Polysilicon on a quartz tube: fluorine reaction probability from removal rates

The task

A polysilicon film covers the inner wall of a quartz tube. Fluorine atoms, carried in an inert gas, remove it at 600 K. The film gets thinner at a rate R, read at five gas pressures. Two parameters are to be inferred: the reaction probability g of a fluorine atom on the film, and the product K = pD of pressure p and diffusion coefficient D of fluorine atoms in the carrier gas.

The readings below were made for this exercise and rounded as data are.

Pressure p (Pa) | Removal rate R (nm/s)
40 | 3.00
60 | 2.40
80 | 1.95
100 | 1.68
120 | 1.45

Further data of the exercise:
- The tube has inner radius b = 50 mm. The fluorine atom density is read at radius a = 40 mm and kept at nₐ = 5.0 × 10¹³ cm⁻³ in all five runs.
- Each rate has an independent relative standard error q = 1 %, rounding included.
- The density scale has a relative standard error of 4 %. This error is one common factor for all runs.
- The mass of a fluorine atom is m = 18.998 amu.

The film is a model deposit with an assumed density of N = 5.0 × 10²² silicon atoms per cm³. All silicon leaves as SiF₄, so s = 4 fluorine atoms are used per silicon atom.

Premises

1. Gas and wall have the same temperature, and the state is steady.
2. All fluorine atoms are supplied inside r = a. Between a and b they are neither made nor lost, and they move radially by diffusion alone.
3. At fixed temperature D is proportional to 1/p, so K is one constant for all runs.
4. The film is smooth, covers the whole wall and is thin compared with b − a. Every fluorine atom lost at the wall ends up in SiF₄.

Step 1: from reaction probability to removal rate

Convention: g is the fraction of arriving fluorine atoms that the film consumes. The rest return to the gas as atoms. Let J be the number of atoms arriving per area and time, and Γ the net number consumed. Then

Γ = g J.

Each silicon atom takes s fluorine atoms, and a layer of unit thickness holds N silicon atoms per area. Hence

R = Γ/(sN).

Next, J must be tied to the gas density n at the wall. Let u be the velocity component towards the wall, and split the distribution of u into an even and an odd part. Take the even part to be Maxwellian with density n. Its atoms with u > 0 carry the one-way flux nv/4, where v = √(8kT/(πm)) is the mean speed.

The odd part carries the whole net flux Γ. Since u times an odd function is even, half of Γ comes from u > 0. Therefore

J = nv/4 + Γ/2.

Inserting this in Γ = gJ and solving for Γ gives

Γ = [g/(1 − g/2)] nv/4,
R = [g/(1 − g/2)] nv/(4sN).

For g → 0 the bracket tends to g, and the rate takes the simple form R = gnv/(4sN). At larger g the wall returns fewer atoms than it receives. The density n then contains fewer outgoing atoms, and nv/4 falls short of the arriving flux by Γ/2. The denominator 1 − g/2 accounts for this.

Step 2: from the density reading to the wall

The density is read at r = a, but the rate law needs its value n_w at r = b. With no source or loss in between, r times the radial flux is constant. The density profile is therefore logarithmic:

n(r) = n_w + (nₐ − n_w) ln(b/r)/ln(b/a).

Its slope at the wall gives

Γ = D(nₐ − n_w)/ℓ, with ℓ = b ln(b/a).

Here ℓ = 11.2 mm. Diffusion and reaction carry the same flux in series. Solving each law for its density difference and adding the two gives

nₐ = Γ [ (4/v)(1/g − 1/2) + ℓ/D ].

Step 3: a straight line

Multiply by v/(4Γ), and use Γ = sNR and D = K/p. This defines one dimensionless number Y per reading, which is linear in p:

Y = nₐv/(4sNR) = A + Bp,
A = 1/g − 1/2,
B = (v/4) ℓ/K.

The intercept A contains g and the slope B contains K. The inversion is

g = 1/(A + 1/2),
K = (v/4) ℓ/B.

A single pressure gives one equation for two unknowns. A low rate could then mean a small g or slow diffusion. Readings at different pressures separate the two.

Step 4: the fit

The mean speed is v = 818 m/s, and the factor nₐv/(4sN) is 51.1 nm/s. Dividing it by each rate gives:

p (Pa) | Y
40 | 17.04
60 | 21.29
80 | 26.21
100 | 30.42
120 | 35.25

Because Y is proportional to 1/R, a small relative error in R gives Y a relative error of the same size and opposite sign. The standard error of Yᵢ is thus qYᵢ. The fit minimises

Q = Σ (A + Bpᵢ − Yᵢ)²/(qYᵢ)².

With weights wᵢ = 1/Yᵢ², define

S₀ = Σwᵢ, S₁ = Σwᵢpᵢ, S₂ = Σwᵢpᵢ²,
T₀ = ΣwᵢYᵢ, T₁ = ΣwᵢpᵢYᵢ,
Δ = S₀S₂ − S₁².

Setting the derivatives of Q with respect to A and B to zero, at fixed weights, gives

A = (S₂T₀ − S₁T₁)/Δ,
B = (S₀T₁ − S₁T₀)/Δ.

The determinant can also be written as Δ = Σ wᵢwⱼ(pᵢ − pⱼ)², summed over pairs i < j. It vanishes if all pressures are equal, which is the algebraic form of the ambiguity in Step 3.

The data give A = 7.89 and B = 0.227 Pa⁻¹. Hence

g = 0.119,
K = 10.1 Pa m²/s.

Y is plotted against the pressure p for the five readings and the fitted line, at 600 K and a density reading nₐ = 5.0 × 10¹³ cm⁻³. The readings lie close to the line, which is extended below the lowest measured pressure to p = 0. There it meets the level A, from which g follows, while its rise above this level is the diffusion term Bp.

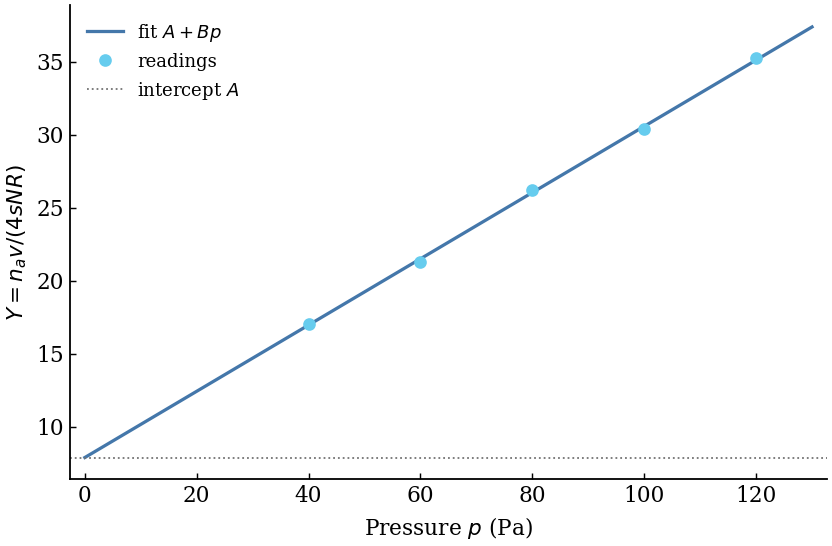

Step 5: how the errors in the rates carry through

A small change δYᵢ in each value shifts the intercept by

δA = Σ wᵢ(S₂ − S₁pᵢ) δYᵢ/Δ.

The weights also depend on the data, but a change in weight acts through the residual it multiplies. For data on the line the residuals vanish, so this effect is of second order in the errors.

The δYᵢ are independent with variance q²Yᵢ² = q²/wᵢ. Squaring and averaging gives

var A = q² Σ wᵢ(S₂ − S₁pᵢ)²/Δ² = q²S₂/Δ.

The same steps for the slope, and for the product of both shifts, give

var B = q²S₀/Δ,
cov(A, B) = −q²S₁/Δ.

The covariance is negative: a line tilted upwards by the errors meets the axis p = 0 lower down.

Since dg = −g² dA and dK/K = −dB/B, the standard errors from the rates are

σ(g) = g² √(var A) = 0.0040,
σ(K)/K = √(var B)/B = 1.8 %.

The rates have a relative error of 1 %, while g has one of 3.4 %. The increase comes from extrapolating the line to p = 0.

Step 6: how the density scale carries through

Let the true density be (1 + ε) times the reading. Every Y then grows by the factor 1 + ε, and so do A and B. To first order in ε,

δg/g = −gAε = −(1 − g/2)ε,
δK/K = −ε.

The first line uses gA = 1 − g/2, which follows from the definition of A. More readings do not reduce this error, because all of them share the same ε. A relative error η in the assumed product sN acts in the opposite direction: δg/g = +(1 − g/2)η.

With sN held at its model value, the independent contributions from rates and density scale add in squares:

g = 0.119 ± 0.006,
K = (10.1 ± 0.44) Pa m²/s.

Step 7: checks on the result

Scatter. At the minimum Q = 1.9. Five readings and two fitted parameters leave an expected value of 3 for correctly stated errors. The value found lies below it, so the scatter gives no reason to enlarge q.

Wall correction. Reading 1/A as the reaction probability would give 0.127, which is g/(1 − g/2) and not g. The difference exceeds the total standard error of g, so the correction matters for these data.

Density drop. The fitted line gives n_w/nₐ = A/(A + Bp). This ratio falls from 0.47 at 40 Pa to 0.22 at 120 Pa. Putting nₐ in place of n_w in the simple rate law at the highest pressure would give an apparent probability of 0.028.

Diffusion. Define the mean free path by D = λv/3. At the lowest pressure the inferred K gives λ = 0.92 mm, less than a tenth of the gap b − a. The fluorine atoms make up 1.0 % of the gas there, and a smaller share at the higher pressures.

Step 8: using the parameters for a new run

What is the clearing time of a film 2000 nm thick at 90 Pa, with the same density reading nₐ? The line gives

Y = A + Bp = 28.3,
R = nₐv/(4sNY) = 1.81 nm/s,
t = 1110 s.

The error of Y needs the covariance:

var Y = var A + 2p cov(A, B) + p² var B = q²(S₂ − 2pS₁ + p²S₀)/Δ.

This gives a relative standard error of 0.51 % for the fitted rate and for the clearing time. Dropping the covariance would give 1.6 %, because the opposing errors of A and B would no longer compensate.

The density scale does not enter this prediction. The factor 1 + ε multiplies both nₐ and Y, and cancels in R. The same probe reading therefore predicts the rate without the scale error that limits g and K.